# Logarithmic charge loss of a floating gate through stress-induced leakage

## The cell and the statement

A floating gate holds excess electrons of total charge $-Q$, with $Q>0$. During storage the control gate, source, drain and substrate are grounded. Work-function and surface-potential offsets are set to zero, so that a neutral floating gate sits at zero potential. The charged gate then has the potential $-V$ with

$$Q = C\,V, \qquad V>0,$$

where $C$ is the total capacitance, the sum of the capacitances from the floating gate to all the other electrodes. It is taken as constant.

Electrical stress has left one trap path through the tunnel oxide. Electrons leave the floating gate along this path, and every other leakage is set to zero. The current $I$ is counted positive when it lowers $Q$. Its dependence on the voltage magnitude is modelled by

$$I(V) = I_0\,e^{V/V_0}, \tag{1}$$

with constants $I_0>0$ and $V_0>0$. The trap path is fixed: no trap is created, annealed or filled permanently during storage, so $I_0$ and $V_0$ do not depend on time.

If $V(0)=V_i$, the voltage magnitude obeys

$$\boxed{\,V(t) = V_i - V_0\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{C V_0}{I(V_i)}\,} \tag{2}$$

as long as the current flowing back into the floating gate may be dropped. Law (1) gives the current $I_0$ at $V=0$, where equilibrium requires zero net current. Result (2) therefore belongs to voltages well above $V_0$. A later section derives a bound on the error made by dropping the reverse current.

Two derivations follow. The first treats charge as a continuous quantity and integrates its balance. The second counts electrons one at a time and adds up their waiting times.

## First derivation: integrating the charge balance

Conservation of charge gives $dQ/dt=-I$. With $Q=CV$ and law (1),

$$C\,\frac{dV}{dt} = -I_0\,e^{V/V_0}. \tag{3}$$

The right-hand side is negative for every $V$, so $V$ falls strictly with time. Each voltage below $V_i$ is thus passed at one definite time, and $V$ may serve as the integration variable. Division of (3) by $-C\,e^{V/V_0}$ and integration from time zero to $t$ give

$$\int_{V(t)}^{V_i} e^{-V'/V_0}\,dV' = \frac{I_0\,t}{C}.$$

The integral is elementary:

$$V_0\left(e^{-V(t)/V_0}-e^{-V_i/V_0}\right)=\frac{I_0\,t}{C}. \tag{4}$$

Multiplication by $e^{V_i/V_0}/V_0$ turns this into

$$e^{[V_i-V(t)]/V_0} = 1+\frac{I_0\,e^{V_i/V_0}}{C V_0}\,t = 1+\frac{I(V_i)}{C V_0}\,t .$$

The factor in front of $t$ is $1/t_0$. Taking the logarithm gives

$$V_i-V(t)=V_0\ln\!\left(1+\frac{t}{t_0}\right),$$

which is (2).

Substitution back into (3) confirms the result. The left-hand side becomes

$$C\,\frac{dV}{dt}=-\frac{C V_0}{t_0}\,\frac{1}{1+t/t_0}=-\frac{I(V_i)}{1+t/t_0},$$

and the right-hand side becomes

$$-I_0\,e^{V_i/V_0}\,e^{-\ln(1+t/t_0)}=-\frac{I(V_i)}{1+t/t_0}.$$

The two sides agree, and $V(0)=V_i$.

Equation (4) also shows the structure behind the logarithm. The quantity $e^{-V/V_0}$ grows linearly with time, at the constant rate $I_0/(CV_0)$. The voltage is $-V_0$ times the logarithm of this linearly growing quantity.

## Second derivation: adding the waiting times of single electrons

Let $q$ be the elementary charge. An electron crosses the oxide in a cycle of two steps: it passes from the floating gate into the empty trap, and then from the trap to the channel. Each step is a random event with a constant rate at fixed voltage, and back-transfer is dropped. If the mean durations of the steps are $a$ and $b$, the mean duration of a cycle is

$$\tau=a+b.$$

At a held voltage the cycles repeat independently, so by the elementary renewal theorem the long-run current is $q/\tau$. Hence law (1) fixes the mean cycle time:

$$\tau(V)=\frac{q}{I(V)}.$$

The two step durations are independent and exponentially distributed, with variances $a^2$ and $b^2$. The variance of a cycle therefore satisfies

$$a^2+b^2\le(a+b)^2=\tau^2. \tag{5}$$

**The mean time.** After $k$ electrons have left, the voltage is $V_i-kq/C$. The rates of the next cycle are evaluated at this voltage and held until the cycle ends. Define

$$\varepsilon=\frac{q}{C V_0},\qquad \tau_0=\frac{q}{I(V_i)}=\varepsilon\,t_0 .$$

The cycle that follows $k$ losses then has the mean duration

$$\tau_k=\frac{q}{I(V_i-kq/C)}=\tau_0\,e^{k\varepsilon}. \tag{6}$$

Each lost electron lengthens the mean wait for the next one by the same factor $e^{\varepsilon}$. Let $T_n$ be the time at which the $n$th electron has left. Its mean is a geometric sum:

$$\langle T_n\rangle=\tau_0\sum_{k=0}^{n-1}e^{k\varepsilon}
=\tau_0\,\frac{e^{n\varepsilon}-1}{e^{\varepsilon}-1}
=t_0\,\frac{\varepsilon}{e^{\varepsilon}-1}\left(e^{n\varepsilon}-1\right). \tag{7}$$

**The spread.** The cycles are independent, so their variances add. With (5) and (6),

$$\operatorname{var}T_n\le\tau_0^2\sum_{k=0}^{n-1}e^{2k\varepsilon}=\tau_0^2\,\frac{e^{2n\varepsilon}-1}{e^{2\varepsilon}-1}.$$

Division by the square of (7) gives

$$\frac{\operatorname{var}T_n}{\langle T_n\rangle^2}\le
\frac{e^{\varepsilon}-1}{e^{\varepsilon}+1}\;\frac{e^{n\varepsilon}+1}{e^{n\varepsilon}-1}
=\frac{\tanh(\varepsilon/2)}{\tanh(n\varepsilon/2)}. \tag{8}$$

**The limit of small charge steps.** Fix a voltage loss $x>0$ and let $n$ be the smallest integer with $nq/C\ge x$. Now let $q\to0$ while $C$, $V_0$ and the function $I(V)$ stay fixed. Then $\varepsilon\to0$ and $n\varepsilon\to x/V_0$. Since $\varepsilon/(e^\varepsilon-1)\to1$, equation (7) gives

$$\langle T_n\rangle\;\to\;t(x)=t_0\left(e^{x/V_0}-1\right). \tag{9}$$

The bound (8) tends to zero, because its numerator vanishes while its denominator tends to $\tanh(x/2V_0)>0$. By Chebyshev's inequality, the probability that $T_n$ deviates from its mean by more than any chosen fraction tends to zero. The time needed to lose $x$ thus becomes the definite time $t(x)$.

It remains to pass from the time at a given loss to the loss at a given time. Fix $t>0$ and set $x^*=V_0\ln(1+t/t_0)$, so that $t(x^*)=t$. Choose any $\delta$ with $0<\delta<x^*$. Because $t(x)$ increases with $x$,

$$t(x^*-\delta)<t<t(x^*+\delta).$$

With a probability that tends to one, the loss $x^*-\delta$ has been reached by time $t$ and the loss $x^*+\delta$ has not. Since $\delta$ may be chosen as small as desired, the loss at time $t$ tends in probability to $x^*$:

$$V_i-V(t)\to V_0\ln\!\left(1+\frac{t}{t_0}\right).$$

This is again (2), obtained without a differential equation.

## What each route assumes

Both routes share these premises:

- The capacitance $C$ is constant, and the other electrodes stay grounded.
- One unchanging trap path carries all the leakage.
- The current follows the exponential law (1), and reverse transfer is dropped.

The first route adds two premises:

- The stored charge is a continuous variable.
- The current at each instant equals its steady value at the instantaneous voltage.

It needs no statement about how electrons cross the oxide, and it gives one definite curve $V(t)$.

The second route replaces those two premises by others:

- Charge leaves in units of $q$, through independent cycles of two random steps.
- The rates in a cycle are those at the voltage at its start.
- The limit $\varepsilon=q/(CV_0)\to0$ is taken at the end.

Before that limit, (7) gives the mean time for a finite number of electrons and (8) bounds its scatter. The two-step picture enters through the mean cycle time and the variance bound (5). Any other path with independent cycles, the same mean $q/I(V)$ and a variance of at most $\tau^2$ leads to the same limit.

## A model cell with one leaking path

Consider a model cell with a tunnel oxide of thickness $d=$ 7 nm. Its other parameters are assumed: a relative permittivity $\epsilon_r=$ 3.9, a tunnel area $A$ of 100 nm by 200 nm, and a control-gate coupling ratio $\alpha=C_{\rm cg}/C=$ 0.6, where $C_{\rm cg}$ is the capacitance to the control gate. The remaining capacitance is that of the tunnel oxide, treated as a parallel plate:

$$(1-\alpha)\,C=\frac{\epsilon_r\epsilon_0A}{d}.$$

Removal of one electron then lowers $V$ by $q/C=$ 0.650 mV.

The voltage $V$ drops uniformly across the oxide, so $V_0=F_0d$, where $F_0$ is the change of field that multiplies the current by Euler's number. With the assumed value $F_0=$ 0.03 V/nm, $V_0=$ 0.210 V. The assumed initial voltage is $V_i=$ 2 V, and the trap path is assumed to carry 10⁻²² A at this voltage. These values give

$$t_0=\frac{CV_0}{I(V_i)},$$

which is 6.00 days. The following table applies (2) to this cell. The mean wait is $q/I(V)$.

| Time (days) | $V$ (V) | Electrons lost | Mean wait for the next electron (hours) |
|---:|---:|---:|---:|
| 1 | 1.97 | 49.9 | 0.519 |
| 10 | 1.79 | 317 | 1.19 |
| 100 | 1.40 | 929 | 7.87 |
| 1000 | 0.924 | 1660 | 74.7 |
| 3650 | 0.653 | 2070 | 271 |

The second derivation can be evaluated for the same cell without the limit. For the first 1000 electrons, the sum (7) gives a mean time of 125.98 days, and the continuous formula (9) gives 126.18 days. By (8), the standard deviation of this time is at most 4.1 percent of its mean.

To see what the strong path does, compare the cell with one whose current is smaller by an assumed factor $g=$ 1000 at every voltage, with equal $C$, $V_0$ and $V_i$. Its characteristic time is $g\,t_0$. After 3650 days it has lost 0.0999 V, against 1.35 V for the cell with the strong path. The difference between the two losses is

$$V_0\ln\frac{1+t/t_0}{1+t/(g t_0)}.$$

For $g>1$ it grows with time and tends to $V_0\ln g$. A multiplied current thus leads to an added voltage loss at late times.

## Consequences of the logarithm

**Decay of the current.** Insertion of (2) into (1) gives

$$I(t)=\frac{I(V_i)}{1+t/t_0}.$$

For $t\gg t_0$ the current falls as $1/t$, and equal factors of time bring equal voltage losses. The slope per decade follows from (2):

$$\frac{dV}{d\log_{10}t}=-V_0\ln(10)\,\frac{t}{t+t_0}.$$

Its magnitude approaches $V_0\ln 10$, which is 0.484 V for the model cell.

**Time to a given loss.** Inversion of (2) gives the time at which the loss reaches $x$:

$$t(x)=t_0\left(e^{x/V_0}-1\right).$$

A straight-line projection from the initial rate would give $t_0x/V_0$. This is too short for every $x>0$, because $e^y-1>y$ for $y>0$. For a loss of 1 V, the model cell needs 695 days, while the straight line predicts 28.5 days.

**Fading memory of the initial voltage.** Since $I_0t_0/(CV_0)=e^{-V_i/V_0}$, equation (4) can be written as

$$V(t)=V_0\ln\frac{C V_0}{I_0\,(t+t_0)}. \tag{10}$$

The initial voltage enters through $t_0$ alone. For $t\gg t_0$ it drops out. Suppose the same cell starts at a voltage higher by $\Delta$. Its characteristic time becomes $t_0e^{-\Delta/V_0}$, and the advantage that remains at time $t$ is

$$V_0\ln\frac{t+t_0}{t+t_0e^{-\Delta/V_0}}.$$

For $\Delta=$ 0.5 V, the advantage left after 3650 days is 0.313 mV.

The fading of the initial voltage in (10) is plotted here for the model cell started at $V_i=$ 2 V and at $V_i+\Delta=$ 2.50 V, with the same $C$, $I_0$ and $V_0=$ 0.210 V. The higher curve bends down first, and for times well beyond the marked $t_0$ both follow the same straight line on the logarithmic time axis.

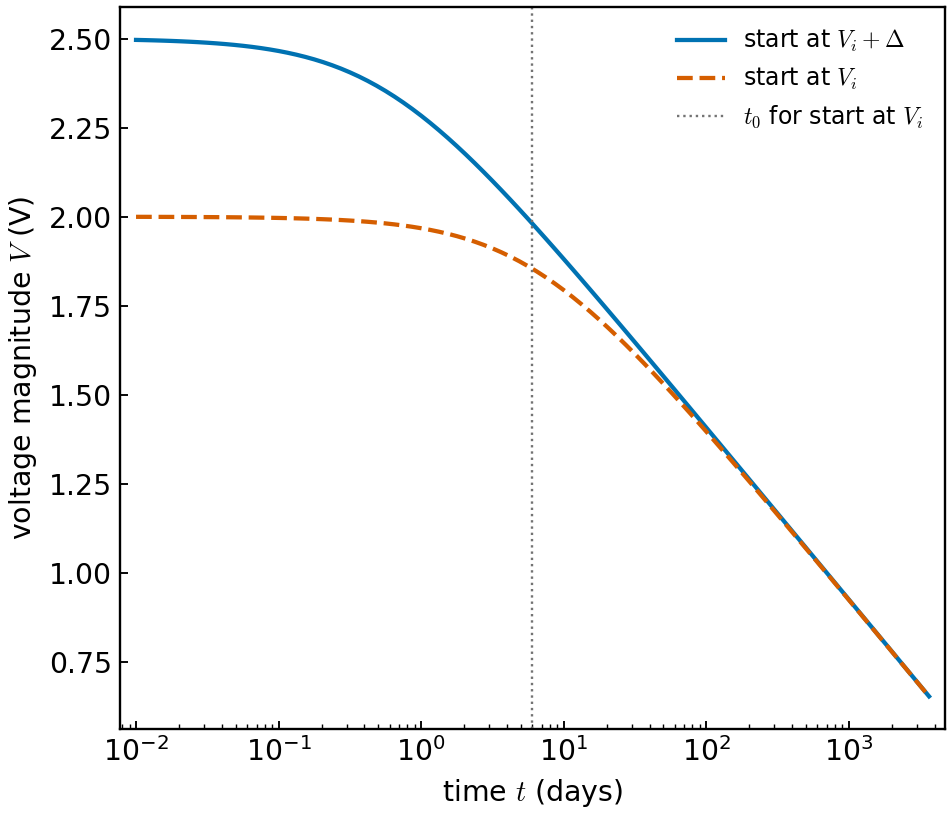

**Shift of the threshold voltage.** For reading, let the control gate be at $V_{\rm cg}$ and the other electrodes at zero. The floating-gate potential is

$$\varphi=\alpha V_{\rm cg}-V.$$

Assume that the channel turns on at a fixed value $\varphi_{\rm on}$ and that $C$ and $\alpha$ keep their storage values. The threshold seen from the control gate is then $V_T=(\varphi_{\rm on}+V)/\alpha$, and charge loss shifts it by

$$V_T(t)-V_T(0)=-\frac{V_0}{\alpha}\ln\!\left(1+\frac{t}{t_0}\right).$$

In the model cell the threshold has fallen by 2.24 V after 3650 days.

## Bounding the reverse current

Formula (2) reaches $V=0$ at the finite time $t_0(e^{V_i/V_0}-1)$ and then turns negative. This is a consequence of using (1) where the net current must vanish. A model with the required zero is a symmetric path whose reverse current is $I_0e^{-V/V_0}$:

$$I_{\rm net}(V)=I_0\left(e^{V/V_0}-e^{-V/V_0}\right)=2I_0\sinh\frac{V}{V_0}. \tag{11}$$

Let $v=V/V_0$, $v_i=V_i/V_0$ and $t_r=CV_0/I_0$. The charge balance is

$$\frac{dv}{dt}=-\frac{2}{t_r}\sinh v .$$

Because $\frac{d}{dv}\ln\tanh(v/2)=1/\sinh v$, integration gives

$$\tanh\frac{v(t)}{2}=\tanh\frac{v_i}{2}\;e^{-2t/t_r}. \tag{12}$$

The voltage now stays positive and approaches zero as $t\to\infty$.

The time at which a voltage $v_f$ is reached can be compared directly. With the forward current alone it is

$$t_{\rm f}=t_r\int_{v_f}^{v_i}e^{-v}\,dv,$$

and with the net current it is

$$t_{\rm net}=t_r\int_{v_f}^{v_i}\frac{dv}{2\sinh v}=t_r\int_{v_f}^{v_i}\frac{e^{-v}}{1-e^{-2v}}\,dv .$$

On the integration interval the factor $1/(1-e^{-2v})$ lies between 1 and its value at $v_f$. Therefore

$$t_{\rm f}\le t_{\rm net}\le\frac{t_{\rm f}}{1-e^{-2V_f/V_0}},\qquad V_f=v_fV_0. \tag{13}$$

Within model (11), the reverse current may be dropped down to a voltage $V_f$ if $e^{-2V_f/V_0}\ll1$.

For the model cell after 3650 days, $e^{-2V/V_0}$ is 0.0020. At that time the voltage from (12) lies 0.14 mV above the value from (2).